# The number of distinct rows in the Shavitt graph

## 1. Premises and conventions

I take $N$ electrons in $n$ orthonormal spatial orbitals, numbered $1,\dots,n$ in a fixed order, and I ask for the states of total spin $S$. I work under four premises.

1. Each spatial orbital carries two spin orbitals, up and down, with the same spatial part. Spin is measured in units of $\hbar$.
2. The space is that of full configuration interaction (CI). Every occupation compatible with $N$ and $S$ is admitted, with no limit on the excitation level and no selection by spatial symmetry.
3. Spins are coupled genealogically: orbital $k$ is coupled to the resultant of orbitals $1,\dots,k-1$.
4. Each spin multiplet is counted once, through its component with projection $M=S$.

In place of $n$, $N$ and $S$ I use the Paldus labels

$$
a=\frac N2-S,\qquad b=2S,\qquad c=n-\frac N2-S, \tag{1}
$$

so that $N=2a+b$ and $n=a+b+c$. I call $(a,b,c)$ the top row and take its entries to be non-negative integers; Section 3 shows that this is the condition for the space to contain any state. A binomial coefficient with a negative lower index is zero, and so is an empty sum.

I want two numbers: the number $V$ of vertices, or distinct rows, of the graph that encodes the spin-adapted basis, and the number $W$ of basis functions that it encodes.

## 2. From spin coupling to walks

The Fock space of one spatial orbital has four states. The empty state and the doubly occupied state have spin zero, and the two singly occupied states form a doublet. I write every determinant with its creation operators in increasing orbital order, which identifies the Fock space of the first $k$ orbitals with the tensor product of that of the first $k-1$ orbitals and that of orbital $k$.

The spin operators of an orbital are bilinear in its fermion operators, so the spin operators of different orbitals commute. Their sum is the total spin, and the Clebsch–Gordan theorem for the addition of angular momenta applies. A spin $S'$ coupled to spin zero gives $S'$ once. Coupled to spin $1/2$ it gives $S'+1/2$ once and $S'-1/2$ once, the second being absent when $S'=0$.

Let $N_k$ and $S_k$ be the electron number and the spin of the first $k$ orbitals, with $N_0=S_0=0$. A multiplet of the first $k-1$ orbitals then produces four multiplets of the first $k$ orbitals, or three if $S_{k-1}=0$, and these span its product with the space of orbital $k$. By induction on $k$, the multiplets of the whole Fock space correspond one to one to the allowed sequences $(N_1,S_1),\dots,(N_n,S_n)$. Two different sequences differ in an eigenvalue of a Hermitian operator, namely the electron number or the squared spin of the first $k$ orbitals for some $k$, so their states are orthogonal. The normalised states whose sequences end in $(N,S)$ therefore form an orthonormal basis of the full CI space. These are the configuration state functions (CSFs).

To each stage of the coupling I assign a row $(x_k,y_k,z_k)$, built in the same way as (1):

$$
x_k=\frac{N_k}{2}-S_k,\qquad y_k=2S_k,\qquad z_k=k-\frac{N_k}{2}-S_k. \tag{2}
$$

The row determines its level $k=x_k+y_k+z_k$, its electron number $N_k=2x_k+y_k$ and its spin $S_k=y_k/2$. Rows on different levels are thus different triples, and I need no separate level label when I count them.

I label the four ways of adding an orbital by a step number $s$. Inserting the changes of $N_k$ and $S_k$ into (2), with $k$ raised by one, gives the change of the row.

| $s$ | added orbital | $\Delta N_k$ | $\Delta S_k$ | $(\Delta x,\Delta y,\Delta z)$ |
|---|---|---|---|---|
| 0 | empty | 0 | 0 | $(0,0,1)$ |
| 1 | singly occupied, spin raised | 1 | $+1/2$ | $(0,1,0)$ |
| 2 | singly occupied, spin lowered | 1 | $-1/2$ | $(1,-1,1)$ |
| 3 | doubly occupied | 2 | 0 | $(1,0,0)$ |

Steps 0, 1 and 3 are allowed from any row, and step 2 is allowed from a row with $y\ge1$.

A *walk* is a sequence of allowed steps from the tail $(0,0,0)$ to the head $(a,b,c)$. By the induction above, walks and CSFs correspond one to one. The *Shavitt graph* has as its vertices the triples that lie on at least one walk, and as its arcs the steps that occur in at least one walk. A triple shared by several walks is counted once, which is the meaning of "distinct row". My count $V$ includes the head and the tail.

## 3. Which triples are vertices

The steps allowed from a row depend on that row and not on the way it was reached. Any path from the tail to a triple can therefore be joined to any path from that triple to the head. A triple is a vertex if and only if both paths exist, and I can examine the two conditions separately.

### Paths from the tail

No step lowers $x$ or $z$, and the one step that lowers $y$ is forbidden at $y=0$. Every triple reached from the tail thus has non-negative integer entries.

Conversely, let $(x,y,z)$ be any triple of non-negative integers. I reach it by $x$ steps of type 3, then $y$ steps of type 1, then $z$ steps of type 0, none of which is subject to a restriction. The triples reachable from the tail are therefore all the non-negative integer triples and no others. Applied to the head, this proves that the CI space is non-empty if and only if $a$, $b$ and $c$ are non-negative integers.

### Paths to the head

Let $(x,y,z)$ be a non-negative integer triple, and define its distances from the head in the first and third entries,

$$
i=a-x,\qquad j=c-z.
$$

Suppose that a path leads from it to the head and contains $n_s$ steps of type $s$. Adding up the last column of the step table gives

$$
i=n_2+n_3,\qquad j=n_0+n_2,\qquad b-y=n_1-n_2. \tag{3}
$$

Since all four $n_s$ are non-negative, the first two equations give $i\ge0$, $j\ge0$ and $n_2\le\min(i,j)$. The third then gives

$$
y=b+n_2-n_1\le b+n_2\le b+\min(i,j).
$$

These inequalities are necessary. To show that they are sufficient, I suppose that they hold and construct a path. I choose

$$
n_2=\max(0,y-b),\qquad n_1=\max(0,b-y),\qquad n_3=i-n_2,\qquad n_0=j-n_2.
$$

The inequalities guarantee $n_2\le i$ and $n_2\le j$, so all four numbers are non-negative, and they satisfy (3) by construction. Their sum is $i+j+b-y=n-(x+y+z)$, which is the number of orbitals still to be added.

It remains to check that each step of type 2 is allowed. If $y\le b$ there is no such step. If $y>b$ there is no step of type 1, and I take the steps of type 2 first. They lower the middle entry one unit at a time from $y$ to $b$, so each starts from a middle entry of at least $b+1\ge1$. The remaining steps, of types 0 and 3, are unrestricted, and the path exists.

### The vertex set

Combining the two conditions, I find that the vertices are the integer triples with

$$
0\le x\le a,\qquad 0\le z\le c,\qquad 0\le y\le b+\min(a-x,\;c-z). \tag{4}
$$

I can restate the condition for reaching the head in terms of spins. The $n-k$ orbitals above a row of level $k$ must hold $N_{\rm e}=N-N_k=2i+b-y$ electrons, which leaves $N_{\rm h}=2(n-k)-N_{\rm e}=2j+b-y$ empty spin orbitals. The inequalities $i\ge0$ and $y-b\le i$ are together equivalent to $|b-y|\le N_{\rm e}$. In the same way, $j\ge0$ and $y-b\le j$ are equivalent to $|b-y|\le N_{\rm h}$. Hence the head can be reached when

$$
|S-S_k|\le\tfrac12\min(N_{\rm e},N_{\rm h}).
$$

Each singly occupied orbital uses one electron and one empty spin orbital, so the right-hand side is the largest spin that the remaining orbitals can supply.

## 4. Counting the vertices

I sort the triples of (4) by their middle entry, and I write

$$
d=\min(a,c),\qquad e=\max(a,c).
$$

For each of the $b+1$ values $y=0,\dots,b$, the upper bound on $y$ holds whatever $x$ and $z$ are. Each such layer is a full rectangle of $(a+1)(c+1)$ rows.

For $y=b+t$ with $t\ge1$, the bound requires $x\le a-t$ and $z\le c-t$. This layer is a rectangle of $(a+1-t)(c+1-t)$ rows if $t\le d$, and it is empty if $t>d$. The vertex set is thus a rectangular box topped by a stepped pyramid, and

$$
V=(a+1)(c+1)(b+1)+P,\qquad P=\sum_{t=1}^{d}(a+1-t)(c+1-t). \tag{5}
$$

The summand is symmetric in $a$ and $c$, so I may replace this pair by $d$ and $e$. Expanding the product gives

$$
P=\sum_{t=1}^{d}\left[(d+1)(e+1)-(d+1)\,t-(e+1)\,t+t^2\right].
$$

With the power sums $\sum_{t=1}^d t=d(d+1)/2$ and $\sum_{t=1}^d t^2=d(d+1)(2d+1)/6$, this becomes

$$
P=d(d+1)(e+1)-\frac{d(d+1)^2}{2}-\frac{d(d+1)(e+1)}{2}+\frac{d(d+1)(2d+1)}{6}.
$$

The first and third terms combine to $d(d+1)(e+1)/2$. The second and fourth combine to

$$
\frac{d(d+1)}{6}\left[(2d+1)-3(d+1)\right]=-\frac{d(d+1)(d+2)}{6}.
$$

Since $(d+1)(e+1)=(a+1)(c+1)$, I obtain

$$
P=\frac d2\,(a+1)(c+1)-\frac{d(d+1)(d+2)}{6}. \tag{6}
$$

Inserting (6) into (5) gives the number of distinct rows of the full CI graph:

$$
\boxed{\,V(a,b,c)=(a+1)(c+1)\left(b+1+\frac d2\right)-\frac{d(d+1)(d+2)}{6},\qquad d=\min(a,c).\,} \tag{7}
$$

It holds for all non-negative integers $a$, $b$, $c$ under premises 1–4. The order of the orbitals decides which orbital belongs to which level, but it does not enter (4), so $V$ is independent of it.

## 5. A second count, by columns

I check (7) by sorting the same set in another way. At fixed $i$ and $j$, the middle entry takes $b+1+\min(i,j)$ values. Summing over these columns gives

$$
V=\sum_{i=0}^{a}\sum_{j=0}^{c}\left[\,b+1+\min(i,j)\,\right], \tag{8}
$$

so $P$ must equal $Q(a,c)=\sum_{i,j}\min(i,j)$, summed over the same range.

Terms with $i=0$ or $j=0$ vanish, so $Q=0$ when $d=0$. For $d\ge1$, each of the other $ac$ terms obeys $\min(i,j)=1+\min(i-1,j-1)$. Therefore

$$
Q(a,c)=ac+Q(a-1,c-1).
$$

The expression (6) also vanishes at $d=0$. When $a$ and $c$ are both lowered by one, $d$ and $e$ are both lowered by one, and (6) decreases by

$$
\frac d2\left[(d+1)(e+1)-(d-1)e\right]-\frac{d(d+1)}{6}\left[(d+2)-(d-1)\right]
=\frac{d(d+2e+1)}{2}-\frac{d(d+1)}{2}=de.
$$

Because $de=ac$, the two quantities have the same starting value and the same recurrence. They agree by induction on $d$, which confirms (7) without the power sums.

The columns also locate the rows on the levels. From $k=x+y+z$ I get $n-k=b+i+j-y$. As $y$ runs through its range, the column $(i,j)$ contributes one row to each level that satisfies

$$
\max(i,j)\le n-k\le b+i+j. \tag{9}
$$

## 6. Particle–hole symmetry

I now replace $N$ by $2n-N$, keeping $n$ and $S$. By (1), the new first label is $n-N/2-S=c$, the middle label is unchanged, and the new third label is $N/2-S=a$. Exchanging electrons and holes therefore exchanges $a$ and $c$. Formula (7) contains these two labels through the symmetric combinations $(a+1)(c+1)$ and $\min(a,c)$, so

$$
V(a,b,c)=V(c,b,a). \tag{10}
$$

The equality extends to the graphs themselves. Consider the map $(x,y,z)\mapsto(z,y,x)$, which is its own inverse. It preserves the level and the intermediate spin, and it sends $N_k=2x+y$ to $2z+y=2k-N_k$. By (4), it carries the vertices for the top row $(a,b,c)$ onto those for $(c,b,a)$.

On the steps, the map exchanges $(0,0,1)$ with $(1,0,0)$ and leaves $(0,1,0)$ and $(1,-1,1)$ unchanged. It also preserves the condition $y\ge1$ for step 2. It is thus an isomorphism of the two graphs, in which empty and doubly occupied orbitals change places and the spin coupling of the singly occupied orbitals is kept. At half filling, $N=n$, I have $a=c$, and the graph is mapped onto itself. No Hamiltonian has entered the argument, so this is a symmetry of the expansion spaces and carries no statement about energies.

## 7. The number of walks

The number of walks is the number of multiplets of spin $S$, which I obtain by counting determinants. Let $D(M)$ be the number of $N$-electron determinants with spin projection $M$. At $M=S$ there are $N/2+S=a+b$ up-spin electrons and $N/2-S=a$ down-spin electrons, placed independently in the $n$ orbitals. At $M=S+1$ these numbers are $a+b+1$ and $a-1$. Using $n-(a+b)=c$, I find

$$
D(S)=\binom na\binom nc,\qquad D(S+1)=\binom n{a-1}\binom n{c-1}.
$$

At fixed $N$ the possible spins differ by integers. Every multiplet with spin at least $S$ contributes one state to $D(S)$, and every multiplet with spin at least $S+1$ contributes one to $D(S+1)$. Hence $W=D(S)-D(S+1)$.

To factor this difference I use two identities that follow from the factorial form of the binomial coefficient,

$$
\binom na=\frac{n+1-a}{n+1}\binom{n+1}{a},\qquad \binom n{a-1}=\frac{a}{n+1}\binom{n+1}{a},
$$

together with the same pair for $c$. They give

$$
W=\frac{(n+1-a)(n+1-c)-ac}{(n+1)^2}\binom{n+1}{a}\binom{n+1}{c}.
$$

The numerator equals $(n+1)(n+1-a-c)=(n+1)(b+1)$, and I arrive at the Weyl–Paldus dimension formula

$$
W(a,b,c)=\frac{b+1}{n+1}\binom{n+1}{a}\binom{n+1}{c}. \tag{11}
$$

It is symmetric in $a$ and $c$, as the isomorphism of Section 6 requires.

The graph gives the same number by a recurrence. Let $w(x,y,z)$ be the number of paths from the tail to $(x,y,z)$, with $w(0,0,0)=1$ and with $w=0$ if an entry is negative. Sorting the paths to any other row by their last step gives

$$
w(x,y,z)=w(x,y,z-1)+w(x,y-1,z)+w(x-1,y+1,z-1)+w(x-1,y,z), \tag{12}
$$

where the terms belong to $s=0,1,2,3$ in that order, and $W=w(a,b,c)$. If $(x,y,z)$ is a vertex, each non-negative triple on the right is one too, since it can be reached from the tail and leads on to the head. The recurrence therefore closes on the $V$ vertices, and the graph has at most four arcs per vertex.

These numbers suffice to address every CSF. To each arc I attach an offset, the sum of $w$ over the lower ends of those arcs that have the same upper end and a smaller step number. I claim that the offset sums along the paths from the tail to a vertex take each of the values $0,\dots,w-1$ once. This is true at the tail, where the sum is empty. If it is true on one level, the paths that enter a vertex of the next level through a given arc fill a block of consecutive integers beginning at that arc's offset. The blocks of the different arcs adjoin without overlap, and by (12) their lengths add up to the $w$ of that vertex. Thus a table of at most four offsets per vertex numbers all $W$ walks from $0$ to $W-1$.

## 8. Growth with the number of orbitals

### A bound for every top row

Each vertex is a non-negative integer triple with $x+y+z\le n$. Such triples correspond to the ways of writing $n$ as an ordered sum of four non-negative integers, the fourth being $n-k$. Therefore

$$
V\le\binom{n+3}{3}=\frac{(n+1)(n+2)(n+3)}{6}, \tag{13}
$$

and the number of rows grows at most as the cube of $n$, whatever $N$ and $S$ are.

### Half filling

For $N=n$ I have $a=c=d=n/2-S$. Separating the term in $b$ in (7) gives

$$
V=b(a+1)^2+\frac{(a+1)(a+2)}{6}\left[3(a+1)-a\right]=b(a+1)^2+\frac{(a+1)(a+2)(2a+3)}{6}.
$$

At fixed $S$ this is a cubic in $n$ with leading term $n^3/24$. The condition of fixed spin is needed: at the largest spin, $S=n/2$, the labels $a$ and $c$ vanish and the graph is a single chain of $n+1$ rows.

For the singlet I put $n=2m$ with $m\ge1$, so that the top row is $(m,0,m)$. Equations (7) and (11) become

$$
V_m=\frac{(m+1)(m+2)(2m+3)}{6}=\frac{(n+2)(n+3)(n+4)}{24},\qquad
W_m=\frac{1}{2m+1}\binom{2m+1}{m}^2. \tag{14}
$$

The binomial coefficient here is a largest one among the $n+2$ coefficients of order $n+1$, whose sum is $2^{n+1}$. It is at least as large as their mean, so

$$
W_m\ge\frac{4^{\,n+1}}{(n+1)(n+2)^2},
$$

which proves exponential growth. For the asymptotic form I use $\binom{2m+1}{m}=\frac12\binom{2m+2}{m+1}$ and Stirling's formula, which gives $\binom{2p}{p}\sim4^p/\sqrt{\pi p}$ as $p\to\infty$. Here $\sim$ means that the ratio of the two sides tends to one. Then $\binom{2m+1}{m}\sim2^{n+1}\sqrt{2/(\pi n)}$, and

$$
V_m\sim\frac{n^3}{24},\qquad W_m\sim\frac{8}{\pi}\,\frac{4^n}{n^2}. \tag{15}
$$

To compare the two at finite size, I form from (14) the factors by which they grow when two orbitals and two electrons are added:

$$
\frac{V_{m+1}}{V_m}=\left(1+\frac{2}{m+1}\right)\left(1+\frac{2}{2m+3}\right),\qquad
\frac{W_{m+1}}{W_m}=4\left(2-\frac{3}{m+2}\right)\left(2-\frac{1}{m+2}\right). \tag{16}
$$

The first factor falls from $14/5$ at $m=1$ towards 1, and the second rises from $20/3$ towards 16. The number of walks per row, $W_m/V_m$, therefore increases strictly with $m$.

To follow this comparison of rows and walks over a range of sizes, I plot the counts (14) for the half-filled singlet on a logarithmic scale, as smooth curves through their values at even $n=2m$, together with the asymptotic forms (15). The walks overtake the rows between $n$ = 2 and $n$ = 4, and the gap then widens rapidly, since the rows grow as a cubic and the walks exponentially. Over the range shown, the asymptotic form lies below the exact count for the rows and above it for the walks.

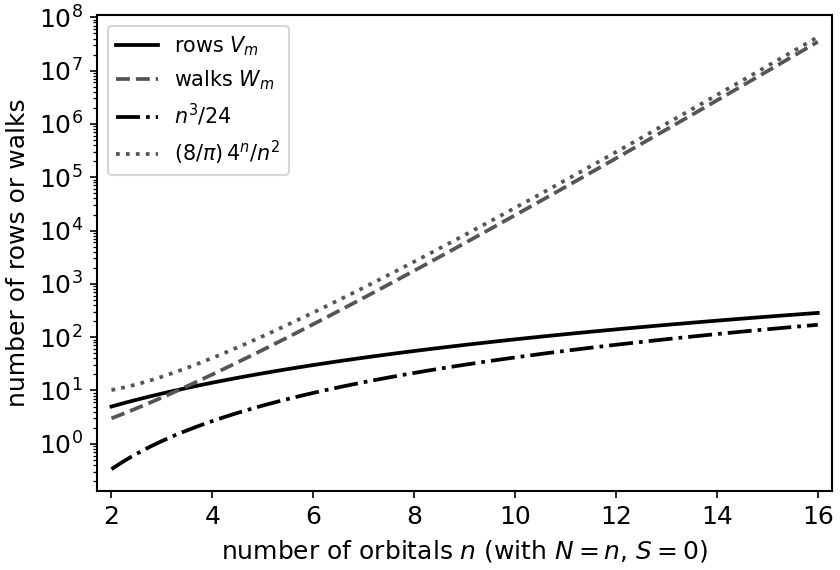

### Other fixed fillings

Let $n\to\infty$ with $a/n\to\alpha>0$, $c/n\to\gamma>0$ and $b/n\to\beta=1-\alpha-\gamma$, and put $\delta=\min(\alpha,\gamma)$. The terms of third degree in (7) give

$$
\frac{V}{n^3}\to\alpha\gamma\left(\beta+\frac\delta2\right)-\frac{\delta^3}{6}.
$$

Since $\alpha\gamma\ge\delta^2$ and $\beta\ge0$, this limit is at least $\delta^3/3$, so the growth is cubic here too.

In (11), the prefactor lies between $1/(n+1)$ and 1 and contributes nothing to the limit of $(\ln W)/n$. Stirling's formula applied to the two binomial coefficients gives

$$
\frac{\ln W}{n}\to\eta(\alpha)+\eta(\gamma),\qquad \eta(u)=-u\ln u-(1-u)\ln(1-u).
$$

Both $\alpha$ and $\gamma$ lie strictly between 0 and 1, where $\eta$ is positive, so the number of walks grows exponentially.

### Fixed electron number

If I instead enlarge the orbital set at fixed $N$ and $S$, the labels $a$ and $b$ stay fixed and $c=n-a-b$ grows. Once $c\ge a$, I have $d=a$, and (7) is linear in $n$: each added orbital brings $(a+1)(b+1+a/2)$ new rows.

In (11), the factor $\binom{n+1}{a}$ is a polynomial in $n$ of degree $a$, and $\binom{n+1}{c}=\binom{n+1}{a+b+1}$ is one of degree $a+b+1$ that contains the factor $n+1$. Hence $W$ is a polynomial of degree $2a+b=N$, with

$$
W\sim\frac{b+1}{a!\,(a+b+1)!}\;n^N.
$$

Exponential growth of the number of walks thus requires the electron number to grow along with the number of orbitals.

## 9. Numerical illustration: the two-orbital H₂ singlet

I describe H₂ by $n$ = 2 orthonormal orbitals, $\sigma_g$ as orbital 1 and $\sigma_u$ as orbital 2, holding $N$ = 2 electrons with $S$ = 0. By (1) the top row is $(a,b,c)=(1,0,1)$, and $d=1$. In (5), the box holds 4 rows and the pyramid holds 1. The closed formula (7) reads

$$
V=(1+1)(1+1)\left(0+1+\frac12\right)-\frac{1\cdot2\cdot3}{6}
$$

and gives $V$ = 5.

To list the rows I use (4). The columns $(i,j)=(0,0)$, $(0,1)$ and $(1,0)$ have $\min(i,j)=0$ and contain one row each, with $y=0$. The column $(1,1)$ contains two rows, with $y=0$ and $y=1$. Their levels follow from (9) and their path counts from (12).

| level $k$ | row $(x,y,z)$ | column $(i,j)$ | $N_k$ | $S_k$ | $w$ |
|---|---|---|---|---|---|
| 2 | $(1,0,1)$ | $(0,0)$ | 2 | 0 | 3 |
| 1 | $(1,0,0)$ | $(0,1)$ | 2 | 0 | 1 |
| 1 | $(0,1,0)$ | $(1,1)$ | 1 | $1/2$ | 1 |
| 1 | $(0,0,1)$ | $(1,0)$ | 0 | 0 | 1 |
| 0 | $(0,0,0)$ | $(1,1)$ | 0 | 0 | 1 |

Each row on level 1 is joined to the tail by one arc and to the head by one arc. The arcs from the tail have offset 0, and the arcs into the head, with step numbers 0, 2 and 3, have offsets 0, 1 and 2. I write $f^\dagger_{k\uparrow}$ and $f^\dagger_{k\downarrow}$ for the creation operators of orbital $k$ and $|0\rangle$ for the vacuum. Up to an overall sign of each function, the walks are the following CSFs.

| address | steps $(s_1,s_2)$ | row on level 1 | CSF |
|---|---|---|---|
| 0 | $(3,0)$ | $(1,0,0)$ | $f^\dagger_{1\uparrow}f^\dagger_{1\downarrow}\vert0\rangle$ |
| 1 | $(1,2)$ | $(0,1,0)$ | $\frac{1}{\sqrt2}\left(f^\dagger_{1\uparrow}f^\dagger_{2\downarrow}-f^\dagger_{1\downarrow}f^\dagger_{2\uparrow}\right)\vert0\rangle$ |
| 2 | $(0,3)$ | $(0,0,1)$ | $f^\dagger_{2\uparrow}f^\dagger_{2\downarrow}\vert0\rangle$ |

They are the configuration $\sigma_g^2$, the open-shell singlet $\sigma_g\sigma_u$ and the configuration $\sigma_u^2$. All three belong to the graph, because premise 2 makes no selection by spatial symmetry. Formula (11) gives $W=\frac13\binom31\binom31$ = 3, in agreement with the list and with the difference between the 4 determinants of projection $M=0$ and the 1 determinant of projection $M=1$.

Since $a=c$, the particle–hole map sends this graph onto itself. It exchanges the rows $(1,0,0)$ and $(0,0,1)$, and with them the walks for $\sigma_g^2$ and $\sigma_u^2$. It leaves the head, the tail, the row $(0,1,0)$ and the open-shell walk in place.

Multiplying the two counts by the factors (16) at $m=1$ gives 14 rows and 20 walks for the next half-filled singlet, and the number of walks per row increases from there on. Among the half-filled singlets with $m\ge1$, two-orbital H₂, with its 5 distinct rows and 3 walks, is therefore the one case in which the rows outnumber the walks.